# A pyrometer offset during an ammonia anneal

## Problem

**Lecturer:** A bare silicon wafer is nitrided in NH₃ at fixed pressure. The controller holds the pyrometer reading at 1200 °C for 60 s. The pyrometer reads low, so the wafer is hotter than the set point by $\Delta T$ = 10 K. We describe the mean nitride thickness $x$ by an assumed growth law,

$$\frac{dx}{dt}=v_0\,e^{-x/L},\qquad v_0=v_A\,e^{-E/kT},\qquad x(0)=0 .$$

Here $t$ is the time, $T$ the absolute temperature and $k$ Boltzmann's constant. The rate on the bare surface is $v_0$, and each added thickness $L$ lowers the rate by a factor $e$.

The assumed parameters are the length $L$ = 0.3 nm, the activation energy $E$ = 2 eV and the prefactor $v_A$ = 0.1 m/s. None of them depends on temperature, thickness or time, and the wafer temperature is constant throughout the anneal. All the thicknesses we obtain belong to this model. Find:

1. the thickness at the set point, and its dependence on temperature at late times;
2. the thickness error caused by the offset;
3. the same error for anneals of 0.01 s, 1 s and 600 s;
4. the largest positive offset that keeps the 60 s film within 1 % of its target, and the anneal time that cancels the actual offset.

## Solution

### 1. The thickness

**Student:** I would skip straight to the error. The set point is $T$ = 1473.15 K, so $kT$ = 0.1269 eV and $E/kT$ = 15.75. The offset multiplies $v_0$ by

$$r=\frac{v_0(T+\Delta T)}{v_0(T)}=\exp\!\left[\frac{E}{k}\left(\frac1T-\frac1{T+\Delta T}\right)\right]=\exp\!\left[\frac{E\,\Delta T}{kT\,(T+\Delta T)}\right].$$

That gives $r$ = 1.112. The rate is 11.2 % higher, so the film should be thicker by the same percentage.

**Lecturer:** Your $r$ is right, but your last step needs $x$ to be proportional to $v_0$. Integrate the law and see whether it is. Separating the variables gives

$$\int_0^x e^{x'/L}\,dx'=L\left(e^{x/L}-1\right)=v_0t ,$$

and therefore

$$x=L\ln(1+u),\qquad u=\frac{v_0t}{L}.$$

The variable $u$ is dimensionless: it is the time in units of $\tau=L/v_0$.

**Student:** For $u\ll1$ this is $x\approx Lu=v_0t$, which is my proportionality.

**Lecturer:** Then find out which regime we are in. At the set point:

- $v_0$ = (1.0 × 10⁸ nm/s) × exp(−15.755) = 14.38 nm/s
- $\tau$ = (0.3 nm)/(14.38 nm/s) = 0.02086 s
- $u$ = (60 s)/(0.02086 s) = 2876
- $x$ = (0.3 nm) × 7.965 = 2.39 nm

This is the target thickness, and it lies in the late-time regime $u\gg1$. Write $\ln(1+u)=\ln u+\ln(1+1/u)$. Since $\ln(1+z)<z$ for $z>0$, dropping the second term changes $x$ by less than $L/u$ = 1.0 × 10⁻⁴ nm. What remains is

$$x\simeq L\ln\frac{v_0t}{L}=L\ln\frac{v_At}{L}-\frac{LE}{k}\,\frac1T .$$

**Student:** So the straight line against $1/T$ is $x$ itself, and not $\ln x$?

**Lecturer:** Yes. The logarithm of the growth law undoes the Arrhenius exponential. The slope is $-LE/k$ = −6960 nm·K. The time appears in the intercept and not in the slope, so anneals of different lengths give parallel lines.

### 2. The thickness error

**Lecturer:** Subtract the late-time thicknesses at $T+\Delta T$ and at $T$, taken at the same time. The term containing $t$ cancels and leaves

$$\Delta x_\infty=L\ln r=\frac{LE\,\Delta T}{kT\,(T+\Delta T)} .$$

To first order in $\Delta T/T$ this becomes

$$\boxed{\;\delta x=\frac{LE\,\Delta T}{kT^2}\;}$$

With the data,

$\delta x$ = (0.3 nm)(2 eV)(10 K) / [(0.1269 eV)(1473.15 K)] = 0.0321 nm.

The electronvolts and the kelvins cancel, leaving a length. The sign is positive: a pyrometer that reads low gives a film that is too thick. The sensitivity is $LE/kT^2$ = 0.00321 nm/K.

**Student:** I distrust a linearisation when the rate has moved by 11.2 %.

**Lecturer:** We did not linearise the exponential, because the logarithm had already removed it. We linearised $1/T$, and the two formulas give the cost directly:

$$\frac{\delta x}{\Delta x_\infty}=1+\frac{\Delta T}{T}.$$

The first-order value is high by 0.68 %. The unexpanded one is $\Delta x_\infty$ = 0.0319 nm.

**Student:** Then the film is off by just 1.33 %. Where did the rest of my percentage go?

**Lecturer:** Divide $\delta x$ by $x\simeq L\ln u$:

$$\frac{\delta x}{x}\simeq\frac{1}{\ln u}\,\frac{E\,\Delta T}{kT^2}.$$

The second factor is the first-order fractional change of $v_0$. The thickness receives that change divided by $\ln u$ = 7.96.

### 3. The dependence on time

**Student:** I still don't accept an error that is independent of time. The hotter wafer grows faster, so it should keep pulling ahead.

**Lecturer:** It grows faster at equal thickness, but at equal time it carries the thicker film. A lead of $L\ln r$ multiplies its rate by $e^{-\ln r}=1/r$, which cancels the factor $r$ in $v_0$. You can also differentiate the solution:

$$\frac{dx}{dt}=\frac{v_0}{1+u}\simeq\frac{L}{t}\qquad(u\gg1).$$

The late-time rate contains no temperature, so both wafers gain thickness equally fast.

**Student:** But at $t=0$ both are bare, and the error is zero. It cannot be constant.

**Lecturer:** The constancy is a late-time statement. With the full solution the difference is

$$\Delta x(t)=L\ln\frac{1+ru}{1+u},$$

where $u$ is evaluated at the set point. It starts from zero, and as $u\to0$ the ratio $\Delta x/x$ tends to $r-1$, your first answer. Its distance from the late-time value is

$$\Delta x_\infty-\Delta x(t)=L\ln\!\left(1+\frac{r-1}{1+ru}\right).$$

For $r>1$ this is positive and smaller than $L(r-1)/(ru)$. Because $1-1/r<\ln r$, it is also smaller than $(L\ln r)/u$. Hence

$$0<1-\frac{\Delta x(t)}{\Delta x_\infty}<\frac1u=\frac{\tau}{t}.$$

At 60 s the error is within 0.035 % of its limit. The full formulas give:

| $t$ (s) | $u$ | $x$ (nm) | $\Delta x$ (nm) | $\Delta x/x$ (%) |
|---|---|---|---|---|
| 0.01 | 0.479 | 0.117 | 0.0107 | 9.11 |
| 1 | 47.9 | 1.17 | 0.0312 | 2.68 |
| 60 | 2880 | 2.39 | 0.0319 | 1.33 |
| 600 | 2.88 × 10⁴ | 3.08 | 0.0319 | 1.03 |

**Student:** Does the plateau come from the logarithm alone, or did you also need a constant $L$?

**Lecturer:** We needed both. If $L$ depended on temperature, differentiating $x\simeq L\ln(v_0t/L)$ at fixed time would give

$$\frac{\partial x}{\partial T}=\frac{LE}{kT^2}+\frac{dL}{dT}\,(\ln u-1).$$

The second term varies as $\ln t$. Our premise $dL/dT=0$ removes it.

So when does the error stop growing with the film? The plot shows $\Delta x(t)$ and your proportional estimate $(r-1)x$ against the anneal time, for constant $L$, a set point of 1200 °C and an offset of 10 K. The two agree for $t\ll\tau$, but beyond $\tau$ = 0.0209 s your estimate keeps rising, while the full error levels off near $\delta x$ = 0.032 nm long before the 60 s anneal ends.

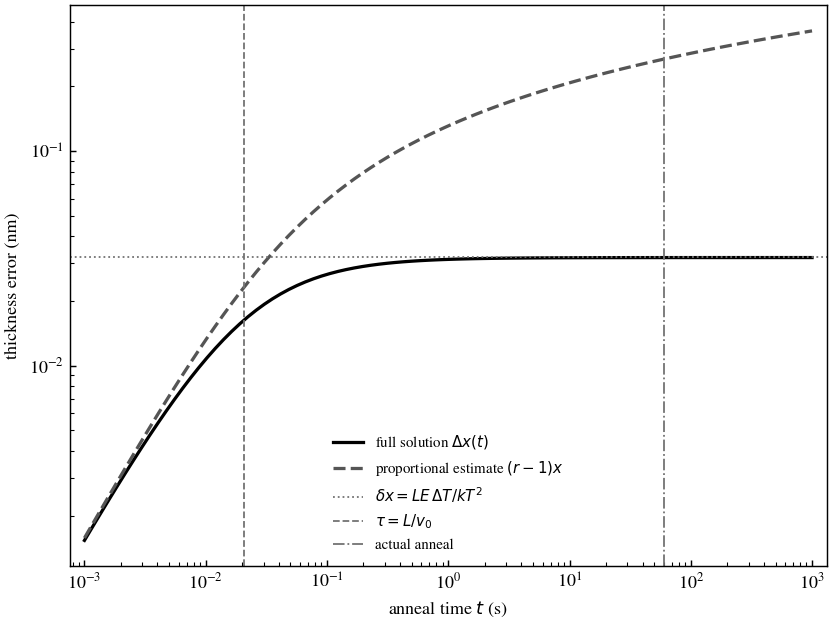

### 4. Tolerance and correction

**Student:** The 60 s film misses the 1 % tolerance. But the last column falls with time, so why not anneal for longer?

**Lecturer:** Because you would make a different film. Going to 600 s adds 0.691 nm to the thickness, while the absolute error stays on its plateau. For the original target, call the fractional tolerance $\varepsilon$ and set $\delta x=\varepsilon x$:

$$\Delta T_{\max}=\frac{\varepsilon x}{LE/kT^2}.$$

This gives $\Delta T_{\max}$ = (0.0239 nm)/(0.00321 nm/K) = 7.45 K. Solving $\Delta x(t)=\varepsilon x$ numerically with the full solution gives 7.49 K. The offset of 10 K exceeds both.

**Student:** And if I know the offset but leave the set point alone?

**Lecturer:** With $L$ constant, temperature and time enter the thickness through the product $v_0t$. The hotter wafer therefore reaches the target at

$$t'=\frac{t}{r},$$

for any value of $u$. Here $t'$ = (60 s)/1.112 = 54.0 s.

**Student:** So I must cut the time by 10.1 % to remove a thickness error of 1.33 %.

**Lecturer:** Yes, since the same logarithm acts on $t$ and on $v_0$. For an isothermal anneal with constant $L$, $E$ and $v_A$, with $t\gg L/v_0$ and $|\Delta T|\ll T$, the thickness error is $LE\,\Delta T/kT^2$, independent of the anneal time. In this model that is 0.032 nm on a film of 2.39 nm.